Dear colleague,

Your plasma source sends hydrogen atoms to the chamber through a tube, and two atoms lost on the wall come back as one molecule. At fixed pressure and temperature the gas therefore slows down as it recombines. The seven problems below lead from the wall collisions to the atom flow that reaches your chamber. These are my premises, and they are the range of validity of the results:

- The flow is steady, and the gas is ideal, with uniform pressure $p$ and temperature $T$. The total molar density $c=p/(RT)$, with $R$ the gas constant, is then the same everywhere.
- The tube is circular, with radius $a$, cross-section $A=\pi a^2$ and length $L$. The volume between the inlet and the position $z$ is $V=Az$. The subscript 0 marks the inlet.
- The gas moves as a plug. Its composition is uniform over each cross-section, all species share the axial velocity $u(z)$, and axial diffusion is left out.
- The atoms have a Maxwellian velocity distribution at $T$ about this mean motion. A fraction $\gamma$ of their wall impacts removes an atom, and $\gamma$ is independent of position and composition.
- Every two atoms removed return to the gas as one molecule. There is no recombination or dissociation in the gas inside the tube.

Molar flows count particles: $N_\mathrm{H}$ is in moles of atoms per second and $N_2$ in moles of molecules per second. An inert gas may be added with a constant flow $N_\mathrm{I}$.

## Problem 1. The wall as a first-order sink

Show that the wall removes atoms at the rate $kc_\mathrm{H}$ per unit tube volume, where $c_\mathrm{H}$ is the molar density of atoms, and find $k$.

**Solution.** Let $m$ be the mass of an atom, $k_\mathrm{B}$ Boltzmann's constant and $w^2=k_\mathrm{B}T/m$. The velocity component $v$ normal to the wall has a Gaussian distribution of variance $w^2$, and the axial motion does not contribute to it. The molar flux of atoms onto the wall is

$$
c_\mathrm{H}\int_0^\infty \frac{v\,e^{-v^2/2w^2}}{\sqrt{2\pi w^2}}\,dv=\frac{c_\mathrm{H}\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_\mathrm{B}T}{\pi m}},
$$

where $\bar v$ is the mean thermal speed. A slice of length $dz$ has the wall area $2\pi a\,dz$ and the volume $\pi a^2dz$. Multiply the flux by $\gamma$ and by the ratio $2/a$ of area to volume. The loss per unit volume is then $kc_\mathrm{H}$, with

$$
k=\frac{\gamma\bar v}{2a}. \tag{1}
$$

Since $\gamma$, $T$ and $a$ are constant along the tube, so is $k$.

## Problem 2. Counting the particles

You feed the source with a flow $N_\mathrm{f}$ of H$_2$. Express the total molar flow $N$, the velocity and the atom density at any position through the local atom flow $N_\mathrm{H}$.

**Solution.** Hydrogen nuclei are conserved in the source and in the tube, so $N_\mathrm{H}+2N_2=2N_\mathrm{f}$. Eliminating $N_2$ from $N=N_\mathrm{H}+N_2+N_\mathrm{I}$ gives

$$
N=N_m+\frac{N_\mathrm{H}}{2},\qquad N_m=N_\mathrm{f}+N_\mathrm{I}. \tag{2}
$$

The constant $N_m$ is the molar flow after complete recombination. It equals the sum of the H$_2$ feed and the inert-gas flow, whatever the degree of dissociation.

Because all species share one velocity, $N=cuA$ and $N_\mathrm{H}=c_\mathrm{H}uA$. The velocity and the atom mole fraction $x$ are therefore

$$
u=\frac{N_m+N_\mathrm{H}/2}{cA},\qquad x=\frac{c_\mathrm{H}}{c}=\frac{N_\mathrm{H}}{N_m+N_\mathrm{H}/2}. \tag{3}
$$

Undiluted, fully dissociated hydrogen has $N_\mathrm{H}=2N_m$. It moves twice as fast as the same gas after complete recombination.

## Problem 3. The balance along the tube

Find the relation between the atom flow entering the tube and the atom flow left after a volume $V$.

**Solution.** In a slice $dV$ the atom flow drops by the amount that the wall removes, $kc_\mathrm{H}\,dV$. With equation (3),

$$
\frac{dN_\mathrm{H}}{dV}=-kc\,\frac{N_\mathrm{H}}{N_m+N_\mathrm{H}/2}. \tag{4}
$$

The loss is linear in the atom density but nonlinear in the atom flow. The variables separate:

$$
\left(\frac{N_m}{N_\mathrm{H}}+\frac12\right)dN_\mathrm{H}=-kc\,dV.
$$

Integrate from the inlet, where $V=0$ and $N_\mathrm{H}=N_\mathrm{H0}>0$, using that $k$, $c$ and $N_m$ are constant:

$$
\boxed{\,N_m\ln\frac{N_\mathrm{H0}}{N_\mathrm{H}}+\frac{N_\mathrm{H0}-N_\mathrm{H}}{2}=kcV\,} \tag{5}
$$

For the outlet, $V$ is the whole tube volume $AL$. By equation (2), the second term on the left is the decrease of the total molar flow since the inlet.

The left side vanishes at $N_\mathrm{H}=N_\mathrm{H0}$ and grows monotonically without bound as $N_\mathrm{H}$ falls to zero. Each $V$ therefore has one solution, and it is positive.

For the whole tube, equation (1) turns the right side into $\tfrac{\pi}{2}\gamma\bar v\,c\,aL$. At fixed temperature, wall probability and inlet flows, the delivered atom flow thus depends on pressure, radius and length through the product $paL$, and it rises when you reduce that product.

The chemistry entered through the rule that two atoms make one molecule. Under the same premises, equation (5) therefore holds for fluorine atoms recombining to F$_2$, with their flow $N_\mathrm{F}$ in place of $N_\mathrm{H}$ and with their own $k$.

## Problem 4. The surviving fraction and its bounds

Solve equation (5) for the surviving fraction $s=N_\mathrm{H}/N_\mathrm{H0}$. Compare it with the two exponentials you would get by holding the total flow at its inlet value or at its fully recombined value.

**Solution.** Introduce the scaled atom flow $y$, the scaled distance $\xi$ and the length $\ell$:

$$
y=\frac{N_\mathrm{H}}{2N_m},\qquad \xi=\frac{kcV}{N_m}=\frac{z}{\ell},\qquad \ell=\frac{N_m}{kcA}.
$$

Then $N=N_m(1+y)$ and $0<y\le1$. Without inert gas, $y$ is the degree of dissociation, that is, the fraction of hydrogen nuclei present as free atoms. Equations (4) and (5) become

$$
\frac{dy}{d\xi}=-\frac{y}{1+y},\qquad \ln\frac{y_0}{y}+y_0-y=\xi. \tag{6}
$$

Exponentiating the second relation gives $ye^{y}=y_0e^{y_0-\xi}$. The principal branch of the Lambert function $W$ is defined for positive $q$ as the positive solution of $We^W=q$. Hence

$$
s=\frac{y}{y_0}=\frac{W\!\left(y_0e^{y_0-\xi}\right)}{y_0}. \tag{7}
$$

For the bounds, write equation (6) as $-\ln s+y_0(1-s)=\xi$. Downstream of the inlet $0<s<1$, and in this interval $0<1-s<-\ln s$. It follows that $-\ln s<\xi<-(1+y_0)\ln s$, or

$$
e^{-\xi}<s<e^{-\xi/(1+y_0)}. \tag{8}
$$

The lower bound solves equation (4) with the denominator frozen at $N_m$. The upper bound solves it with the denominator frozen at the inlet flow $N_m(1+y_0)$. The two bounds merge as $y_0\to0$, which is the limit of weak dissociation or strong dilution.

Equation (6) also gives $s=e^{-\xi}e^{y_0-y}$. Far downstream $y$ tends to zero, so the atom flow decays with the length $\ell$ and exceeds the lower bound by a factor that approaches $e^{y_0}$. For a fully dissociated, undiluted inlet gas this limiting factor is $e$.

## Problem 5. The transit time

Find the time $t$ that the gas takes from the inlet to $z$, and express $s$ through it.

**Solution.** A slice is crossed in the time $dt=dz/u=c\,dV/N$. Equation (4) then reads $dN_\mathrm{H}/N_\mathrm{H}=-k\,dt$, so that $s=e^{-kt}$. Inserting $\ln(1/s)$ from equation (6) gives

$$
t=\frac1k\ln\frac1s=\tau_m-\frac{y_0-y}{k},\qquad \tau_m=\frac{cV}{N_m}. \tag{9}
$$

The atom flow thus decays exponentially in the true transit time. That time is shorter than the nominal time $\tau_m$ that you would calculate from your feed flows, because the dissociated gas moves faster. The second term of equation (5), divided by $kN_m$, is this saving of time.

## Problem 6. Reading the wall probability from atom densities

Suppose you measure the atom mole fractions $x_0$ at the inlet and $x$ after a volume $V$. Find $k$ from these readings. Then find the error you would make by treating the atom density as an exponential with the decay constant $k$ in the nominal time $\tau_m$.

**Solution.** Equation (3) gives $x=2y/(1+y)$, whose inverse is $y=x/(2-x)$. Substitution in equation (6) yields

$$
k=\frac{N_m}{cV}\left[\ln\frac{x_0(2-x)}{x(2-x_0)}+\frac{x_0}{2-x_0}-\frac{x}{2-x}\right], \tag{10}
$$

and equation (1) then gives $\gamma=2ak/\bar v$.

The density ratio differs from the surviving fraction:

$$
\frac{x}{x_0}=s\,\frac{1+y_0}{1+y}>s.
$$

The remaining atoms make up a larger share of the gas because the total flow has shrunk. For the local slope, combine $d\ln x/dy=1/[y(1+y)]$ with equation (6):

$$
\frac{d\ln x}{d\xi}=-\frac{1}{(1+y)^2}. \tag{11}
$$

In fully dissociated, undiluted gas the logarithmic slope of the density is therefore one quarter of its value far downstream, although the wall is the same in both places.

The exponential analysis would give you the apparent constant $k_\mathrm{app}=\ln(x_0/x)/\tau_m$. Since $k\tau_m=\xi$, the ratio $k_\mathrm{app}/k$ is the average of $(1+y)^{-2}$ over the distance between your two readings. As $y$ falls monotonically,

$$
\frac{1}{(1+y_0)^2}<\frac{k_\mathrm{app}}{k}<\frac{1}{(1+y)^2}<1, \tag{12}
$$

where $y$ belongs to the downstream reading. You would underestimate $k$, and $\gamma$ by the same factor.

## Problem 7. Highly dissociated hydrogen at 1 Torr

Take a feed of 0.001 mol/s of pure H$_2$, with a degree of dissociation of 0.9 at the tube inlet. The gas is at 1 Torr and 300 K. The tube has a radius of 2 cm and a length of 50 cm, and the mass of an atom is 1.008 amu. For the wall I assume $\gamma=$ 0.001, so the results belong to this model wall.

(a) Find the atom flow into the chamber, the profile along the tube and the transit time.

(b) Find the length at which half of the atom flow is lost.

(c) Find the wall probability that the exponential analysis of Problem 6 would return.

(d) Find the argon flow, added at the tube inlet, that lets half of the atoms through the full tube. Hold $p$, $T$, $\gamma$ and $N_\mathrm{H0}$ fixed.

**Solution.** (a) The molar density is $c=$ 0.0534 mol/m³ and the mean speed is $\bar v=$ 2510 m/s. Equation (1) gives $k=$ 62.8 s⁻¹. With the volume $V=$ 628 cm³, the right side of equation (5) is $kcV=$ 0.00211 mol/s.

Without argon $N_m=N_\mathrm{f}$, so $y_0=$ 0.90 and $N_\mathrm{H0}=$ 0.00180 mol/s. The decay length is $\ell=$ 23.7 cm, and the outlet lies at $\xi=$ 2.11. Equations (7), (8) and (3) give the profile:

| $z$ (cm) | $e^{-\xi}$ | $s$ | $e^{-\xi/(1+y_0)}$ | $x$ | $u$ (m/s) |
|---|---|---|---|---|---|
| 0 | 1 | 1 | 1 | 0.947 | 28.3 |
| 10 | 0.656 | 0.791 | 0.801 | 0.832 | 25.5 |
| 25 | 0.349 | 0.531 | 0.574 | 0.647 | 22.0 |
| 50 | 0.122 | 0.241 | 0.330 | 0.356 | 18.1 |

Your chamber receives $N_\mathrm{H}=$ 4.33 × 10⁻⁴ mol/s of atoms, at a degree of dissociation of 0.217. This flow is 1.98 times the estimate made with the feed flow and 0.730 times the estimate made with the inlet flow. By equation (9) the transit takes 22.7 ms, against the nominal 33.6 ms.

(b) Setting $y=y_0/2$ in equation (6) gives

$$
L_{1/2}=\ell\left(\ln2+\frac{y_0}{2}\right).
$$

This is 27.1 cm. Holding the total flow at $N_m$ would give $\ell\ln2=$ 16.4 cm.

(c) Between inlet and outlet the atom density falls to 0.376 of its initial value, while the atom flow falls to 0.241 of its own. The exponential analysis gives $k_\mathrm{app}/k=$ 0.464, between the bounds 0.277 and 0.676 of equation (12). You would report a wall probability of 4.64 × 10⁻⁴, less than half of the assumed one. Equation (10), applied to the same two readings, returns the assumed value.

The density ratio $x/x_0$ stays above the surviving fraction $s$ everywhere downstream of the inlet, because the gas slows down as it recombines. The plot shows both along your tube, for $y_0=$ 0.90 and $\ell=$ 23.7 cm without argon, together with the two bounds of equation (8). The surviving fraction follows the upper bound near the inlet and then drops below it, but it remains well above the lower bound, which you would calculate from the feed flow.

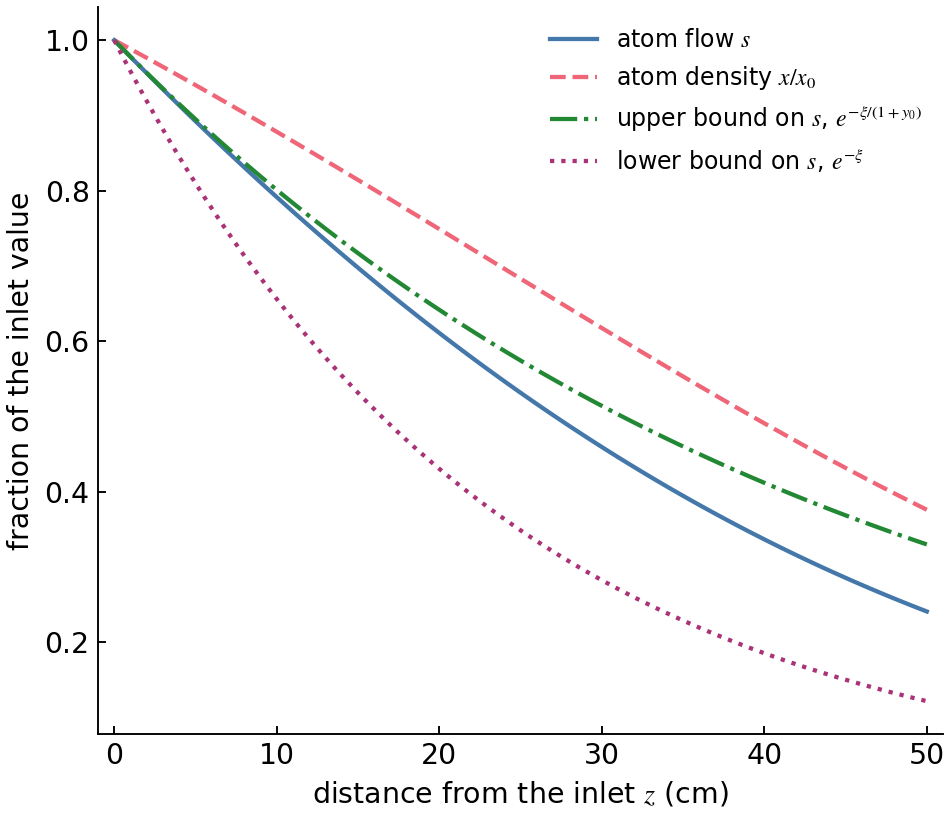

(d) Equation (5) is linear in $N_m$. For a prescribed surviving fraction it gives

$$
N_m=\frac{kcV-N_\mathrm{H0}(1-s)/2}{\ln(1/s)}.
$$

For $s=1/2$ you need $N_m=$ 0.00239 mol/s, of which $N_\mathrm{I}=N_m-N_\mathrm{f}=$ 0.00139 mol/s is argon. The atom flow into your chamber then rises by a factor of 2.08. The total flow at the outlet rises by the larger factor 2.34, so the atom mole fraction there falls from 0.356 to 0.317: with this argon flow you deliver more atoms per second at a lower atom density.